# Line-to-line resistance variance from width roughness

Random width profiles make nominally identical metal lines differ in resistance. If the width has variance $s^2$ and correlation length $\xi$, and the resistivity rises as the line narrows, the relative variance for lines of length $L$ is, to leading order in $s/w$,

$$
\frac{\operatorname{Var}(R)}{R_0^2}\simeq\left(\frac{w+2c}{w+c}\right)^2\frac{s^2}{w^2}\,\frac{2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right].
$$

Here $w$ is the mean width, $c$ is the length that sets the strength of the resistivity size effect, and $R_0$ is the resistance of a smooth line of width $w$. The first factor comes from the response of a slice to its width, the last from averaging along the line.

## Premises and conventions

1. **Geometry.** The line runs from $x=0$ to $x=L$ with constant height $h$ and local width $W(x)$. Contact resistances are not part of $R$.
2. **Slices in series.** The current runs along $x$ and is uniform over each cross-section, so the resistances of successive slices add.
3. **Local resistivity.** A slice of width $W$ has resistivity $\rho(W)=\rho_0(1+c/W)$, with $c\ge 0$. The constants $\rho_0$, $c$ and $h$ are the same for all lines.
4. **Roughness.** The width is $W(x)=w+s\,u(x)$, where $u$ is a dimensionless random function with
$$
\langle u(x)\rangle=0,\qquad \langle u(x)u(y)\rangle=e^{-|x-y|/\xi}.
$$
5. **Small, bounded fluctuations.** There is a number $B$ with $|u(x)|\le B$, and $sB\le w/2$. Every local width is then at least $w/2$.

Angle brackets denote the average over the ensemble of lines, and $\operatorname{Var}(R)=\langle R^2\rangle-\langle R\rangle^2$. "Leading order" means the limit $s\to0$ with $w$, $c$, $B$ and $L/\xi$ fixed.

## Step 1: response of one slice

By premises 2 and 3,

$$
R=\frac{\rho_0}{h}\int_0^L p(W(x))\,dx,\qquad p(W)=\frac1W+\frac{c}{W^2}.
$$

The first term of $p$ is the geometric effect of the cross-section. The second contains the size effect. For a smooth line, $R_0=\rho_0L\,p(w)/h$.

The derivative at the mean width is

$$
p'(w)=-\frac1{w^2}-\frac{2c}{w^3}=-\frac{w+2c}{w^3},
$$

and $p(w)=(w+c)/w^2$. Their ratio is

$$
\frac{p'(w)}{p(w)}=-\frac{g}{w},\qquad g=\frac{w+2c}{w+c}=1+\frac{c}{w+c}.
$$

Thus a small fractional increase in width lowers the slice resistance by $g$ times that fraction. For $c=0$ the factor is 1, from the cross-section alone. For $c\gg w$ it tends to 2, because the resistivity then also varies as $1/W$.

## Step 2: from slices to the line

Taylor's theorem with the Lagrange remainder gives

$$
\frac{p(w+su)}{p(w)}=1-\frac{gs}{w}u+s^2q,
\qquad q=\frac{u^2\,p''(W_*)}{2p(w)},
$$

where $W_*$ lies between $w$ and $w+su$. The second derivative $p''(W)=2/W^3+6c/W^4$ decreases with $W$, and $W_*\ge w/2$. Inserting $W_*=w/2$ therefore gives an upper bound:

$$
0\le q\le Q,\qquad Q=\frac{8B^2(w+6c)}{w^2(w+c)}.
$$

Let a bar denote the average along one line, $\bar u=L^{-1}\int_0^Lu(x)\,dx$, and likewise for $\bar q$. Integrating the expansion over $x$ and dividing by $L$ yields

$$
\frac{R}{R_0}=1-\frac{gs}{w}\bar u+s^2\bar q,\qquad 0\le\bar q\le Q.
$$

The first-order part of the resistance fluctuation thus depends on the width profile through its average $\bar u$.

## Step 3: variance of the averaged width

Since $\langle\bar u\rangle=0$, the variance of $\bar u$ is

$$
F\equiv\langle\bar u^2\rangle=\frac1{L^2}\int_0^L\!\!\int_0^L e^{-|x-y|/\xi}\,dx\,dy.
$$

The ensemble average may be taken inside the integrals because $u$ is bounded.

The integrand depends on the separation $t=|x-y|$. For a given $t$, the pair $y=x+t$ fits inside the line when $0\le x\le L-t$, a range of length $L-t$. The pair $y=x-t$ contributes the same amount, which gives a factor 2:

$$
F=\frac{2}{L^2}\int_0^L(L-t)e^{-t/\xi}\,dt.
$$

The two integrals needed are

$$
\int_0^Le^{-t/\xi}dt=\xi\left(1-e^{-L/\xi}\right),
$$

$$
\int_0^Lt\,e^{-t/\xi}dt=\xi^2\left(1-e^{-L/\xi}\right)-\xi L\,e^{-L/\xi},
$$

the second by integration by parts. Multiply the first by $L$ and subtract the second. The terms in $\xi L e^{-L/\xi}$ cancel, leaving

$$
\int_0^L(L-t)e^{-t/\xi}dt=\xi L-\xi^2\left(1-e^{-L/\xi}\right).
$$

Hence

$$
F=\frac{2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right].
$$

## Step 4: the result and its remainder

Constants do not contribute to a variance. The linear term in Step 2 has standard deviation $(gs/w)\sqrt F$. The remainder $s^2\bar q$ has standard deviation at most $s^2Q$, since $\bar q$ lies between 0 and $Q$. The triangle inequality for standard deviations then gives

$$
\left|\frac{\sqrt{\operatorname{Var}(R)}}{R_0}-\frac{gs}{w}\sqrt F\right|\le s^2Q.
$$

The term $(gs/w)\sqrt F$ is proportional to $s$, while the bound is proportional to $s^2$. Their ratio vanishes as $s\to0$ at fixed $L/\xi$. Squaring the leading term proves

$$
\frac{\operatorname{Var}(R)}{R_0^2}\simeq g^2\,\frac{s^2}{w^2}\,F,
$$

which is the formula at the top of the page.

### Which resistance goes in the denominator?

The ensemble mean differs from $R_0$. Carrying the Taylor expansion to second order and using $\langle u\rangle=0$ and $\langle u^2\rangle=1$ gives

$$
\frac{\langle R\rangle}{R_0}=1+\frac{s^2}{2}\frac{p''(w)}{p(w)}+O(s^3)
=1+\frac{s^2}{w^2}\,\frac{w+3c}{w+c}+O(s^3).
$$

Replacing $R_0^2$ by $\langle R\rangle^2$ therefore changes the relative variance by a factor $1+O(s^2)$, and the leading order is the same. The shift of the mean is common to all lines of the ensemble. It belongs to $\langle R\rangle$, not to the line-to-line variance.

## Reading the length dependence

**Short lines.** For $L\ll\xi$, expanding the exponential gives $F=1-L/(3\xi)+\dots$, so $F\to1$. In this limit, averaging along the line does not reduce the leading-order spread.

**Long lines.** For $L\gg\xi$, the bracket tends to 1 and $F\to2\xi/L$. The average behaves like that of $L/(2\xi)$ independent segments. To leading order in $s$, the relative standard deviation falls as $L^{-1/2}$ and, since $R_0$ is proportional to $L$, the absolute one grows as $L^{1/2}$.

Step 3 gives the averaging factor $F$, plotted here with its two limits against $L/\xi$, the only parameter it depends on. The full $F$ lies below both limits and passes from one to the other around their crossing at $L=2\xi$, where it equals 0.568.

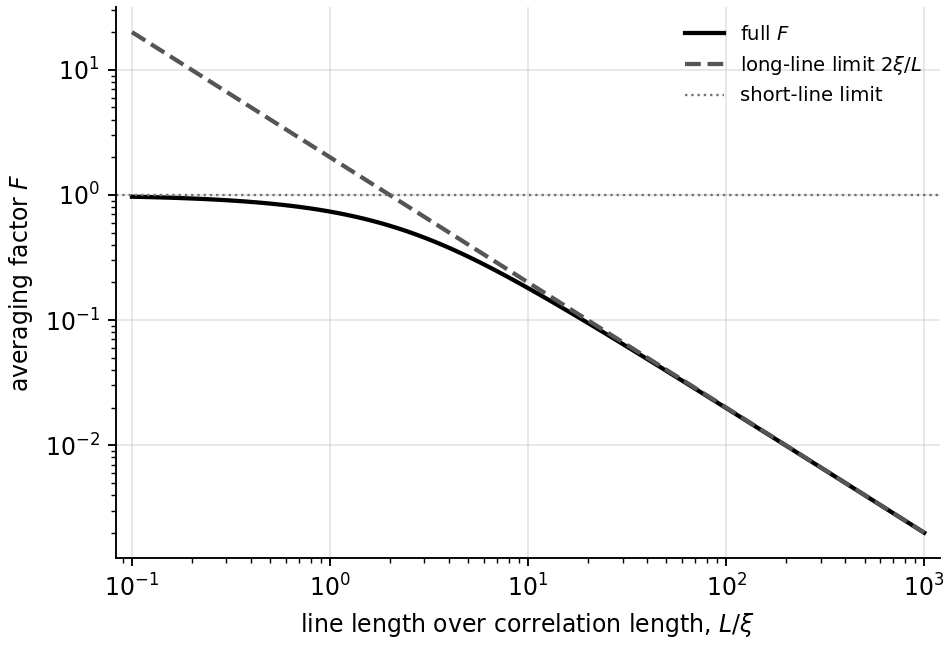

**Correlation length.** At fixed $s$, a larger $\xi$ makes $F$ larger. This follows from the double integral, whose integrand increases with $\xi$ wherever $x\ne y$. The width variance alone therefore does not determine the resistance variance.

## Getting $s$ from the two edges

Let the edges sit at $e_1(x)$ and $e_2(x)$, so that $W=e_2-e_1$. Suppose each edge position has variance $\sigma_e^2$ and autocovariance $\sigma_e^2e^{-|x-y|/\xi}$, and the covariance between $e_1(x)$ and $e_2(y)$ is $\kappa\sigma_e^2e^{-|x-y|/\xi}$. Expanding the product of two width fluctuations gives two autocovariances minus two cross-covariances:

$$
\operatorname{Cov}(W(x),W(y))=2\sigma_e^2(1-\kappa)\,e^{-|x-y|/\xi}.
$$

Premise 4 then holds with $s^2=2\sigma_e^2(1-\kappa)$. Uncorrelated edges have $\kappa=0$ and give $s=\sqrt2\,\sigma_e$. Edges that move together have $\kappa=1$ and give $s=0$: the line wiggles at constant width, and in this model its resistance does not vary.

## A roughness profile that can be solved in closed form

Let $u$ take the values $+1$ and $-1$ with equal probability at $x=0$, and let it change sign at the points of a Poisson process with $k$ flips per unit length on average. Over a distance $t$, an even number of flips gives the product $+1$ and an odd number gives $-1$, so

$$
\langle u(x)u(x+t)\rangle=\sum_{n=0}^{\infty}(-1)^n\frac{(kt)^n}{n!}e^{-kt}=e^{-2kt}.
$$

This profile meets premise 4 with $\xi=1/(2k)$, and premise 5 with $B=1$ if $s\le w/2$.

As $u$ has two values, $p(w+su)$ is a linear function of $u$:

$$
p(w+su)=\frac{p(w+s)+p(w-s)}2+D\,u,
$$

$$
D=\frac{p(w+s)-p(w-s)}2=-\frac{s\,(w^2-s^2+2cw)}{(w^2-s^2)^2}.
$$

For this profile, without expansion in $s$,

$$
\frac{\operatorname{Var}(R)}{R_0^2}=\left(\frac{D}{p(w)}\right)^2F.
$$

For $s\to0$, $D\to-s(w+2c)/w^3=s\,p'(w)$, which recovers the general result. At finite $s$, the closed-form standard deviation divided by the leading-order one is

$$
\eta=\frac{w^3\,(w^2-s^2+2cw)}{(w+2c)(w^2-s^2)^2}.
$$

## Numerical illustration

Take a model metal line in the role of a molybdenum (Mo) interconnect, with $L=$ 10000 nm and $\xi=$ 25 nm. The remaining parameters are assumed: mean width $w=$ 20 nm, width standard deviation $s=$ 1 nm, and size-effect length $c=$ 10 nm. The results are therefore those of the model line, not measured properties of molybdenum. The values of $\rho_0$ and $h$ cancel in the relative variance.

1. **Slice response:** $g=(w+2c)/(w+c)=$ 1.33.
2. **Relative width fluctuation:** $s/w=$ 5 %.
3. **Averaging:** $L/\xi=$ 400, which gives $F=$ 0.00499. The line averages like $1/F=$ 201 independent segments. The finite-length term in the bracket lowers $F$ by 0.250 % relative to $2\xi/L$.
4. **Relative variance to leading order:** $g^2(s/w)^2F=$ 2.22 × 10⁻⁵.
5. **Relative standard deviation:** the square root is 0.471 %.

With the same roughness but $c=0$, the leading-order relative standard deviation would be 0.353 %. The size effect raises it by the factor $g$.

For the two-valued profile with these parameters, $\eta-1=$ 0.376 %, so the closed-form standard deviation is larger than the leading-order one by that fraction.

To leading order, the model line thus has a line-to-line resistance spread of 0.471 %, one standard deviation, for a local width spread of 5 %.